# Wiring load and the minimum-delay width ratio in a 4H-SiC CMOS inverter chain

## Question

A model 4H-SiC CMOS inverter chain consists of identical stages. Let $s=W_p/W_n$ be the width ratio and $m=\mu_n/\mu_p$ the mobility ratio. For self-loaded stages, the sum of rising and falling delay is proportional to $(1+s)(1+m/s)$, with its minimum $(1+\sqrt m)^2$ at $s=\sqrt m$.

Self-loading means that every capacitance at a node scales with transistor width. Drop this assumption by adding a fixed wiring capacitance $C_w$ to each node.

(a) Show where the assumption enters.

(b) Derive the first correction to the optimum ratio and to the minimum delay.

(c) Evaluate both at 300 °C and compare with 25 °C.

**Data, all assumed for the model:** $m$ = 10 at 25 °C and $m$ = 6 at 300 °C; $W_n$ = 20 µm; capacitance per transistor width $c$ = 2.5 × 10⁻⁹ F/m; $C_w$ = 10⁻¹⁴ F. The widths and capacitances are the same at both temperatures.

## Solution

### (a) Where self-loading enters

**Premises.** The input is an ideal step, so one transistor conducts and the other is off. Both types have channel length $L$, equal overdrive magnitude and the same current law

$$I=\mu\,\frac{W}{L}\,g(v),$$

where $v$ is the magnitude of the drain-source voltage and $g(v)>0$ for $v>0$. The node capacitance $C$ does not depend on voltage. Each delay is the time the output takes to cover half the supply voltage $V$, starting from a rail.

In both transitions $v$ falls from $V$ to $V/2$. Integrating $C\,dv/dt=-I$ gives

$$t_f=\frac{CLG}{\mu_nW_n},\qquad t_r=\frac{CLG}{\mu_pW_p},\qquad G=\int_{V/2}^{V}\frac{dv}{g(v)} .$$

Their sum is

$$t_f+t_r=\frac{CLG}{\mu_nW_n}\left(1+\frac ms\right).$$

Self-loading enters through $C$. It sets $C=c(W_n+W_p)=cW_n(1+s)$, which supplies the factor $1+s$ and cancels $W_n$. With wiring,

$$C=cW_n(1+s+w),\qquad w=\frac{C_w}{cW_n}.$$

In units of $cLG/\mu_n$, the summed delay becomes

$$F(s)=(1+w+s)\left(1+\frac ms\right).$$

Since $w$ contains $W_n$, the optimisation must state what is held fixed. Here $W_n$ is fixed and $W_p$ varies.

### (b) First correction

Expanding the product gives

$$F(s)=1+w+m+s+\frac{m(1+w)}{s},\qquad F'(s)=1-\frac{m(1+w)}{s^2}.$$

The derivative is negative below its positive zero and positive above it. The minimum over $s>0$ is therefore at

$$s_*=\sqrt{m(1+w)},\qquad F_*=\left(\sqrt{1+w}+\sqrt m\right)^2 .$$

To first order in $w$,

$$s_*\approx\sqrt m\left(1+\frac w2\right),\qquad F_*\approx(1+\sqrt m)^2+w(1+\sqrt m).$$

The relative corrections are $w/2$ for the width ratio and $w/(1+\sqrt m)$ for the delay.

**Cost of keeping the old ratio.** Substituting $s=\sqrt m$ into $F$ gives exactly the first-order expression for the delay. Its excess over the true minimum is

$$F(\sqrt m)-F_*=\sqrt m\left(\sqrt{1+w}-1\right)^2\approx\frac{\sqrt m\,w^2}{4}.$$

The optimum ratio thus shifts in first order, while the delay lost by ignoring the shift is of second order.

### (c) Size in the model inverter

The data give $w$ = 0.200.

| Quantity | 25 °C | 300 °C |
|---|---|---|
| Self-loaded optimum $\sqrt m$ | 3.162 | 2.449 |
| Optimum to first order | 3.479 | 2.694 |
| Optimum from the full formula | 3.464 | 2.683 |
| Rise in minimum delay, first order | 4.81 % | 5.80 % |
| Rise in minimum delay, full formula | 4.64 % | 5.61 % |
| Excess delay if $s=\sqrt m$ is kept | 0.159 % | 0.178 % |

The rises are relative to the self-loaded minimum at the same temperature. The excess is relative to $F_*$.

At 300 °C the wiring raises the optimum ratio by 9.54 %. The percentage is the same at 25 °C, because $s_*/\sqrt m=\sqrt{1+w}$ does not contain $m$. The relative rise in delay does depend on $m$, and it is larger at 300 °C because the assumed mobility ratio is smaller there.

The plot below shows the summed delay $F(s)$ at 300 °C, with $m$ = 6 held fixed, for self-loaded stages ($w=0$) and for the wiring load $w$ = 0.200. The wiring lifts the whole curve and moves its minimum from $s$ = 2.45 to $s$ = 2.68. The curve with wiring is so flat near its minimum that the two marked ratios give almost the same delay.

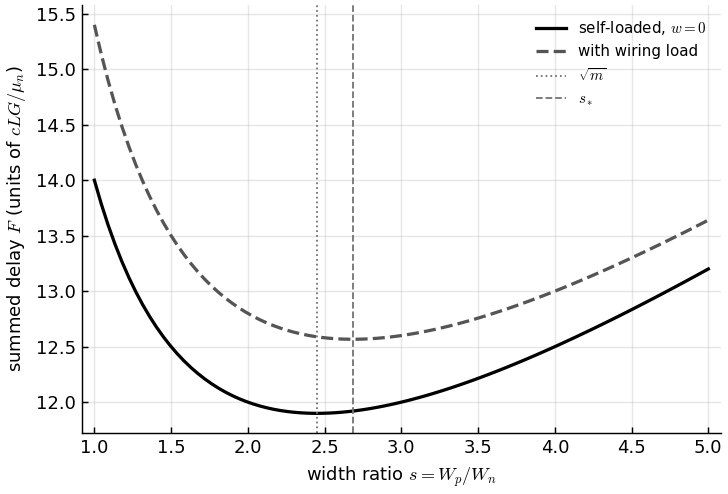

**Check against symmetric drive.** Equal rising and falling delays require $s=m$, whatever the value of $w$. This coincides with the minimum of the summed delay when $m=1+w$. At 300 °C, $m$ = 6 exceeds $1+w$ = 1.20, so the corrected optimum remains below the symmetric-drive ratio.

**Answer:** in the model at 300 °C, the fixed wiring load moves the optimum from $s$ = 2.45 to $s$ = 2.68 and raises the minimum summed delay by 5.61 %.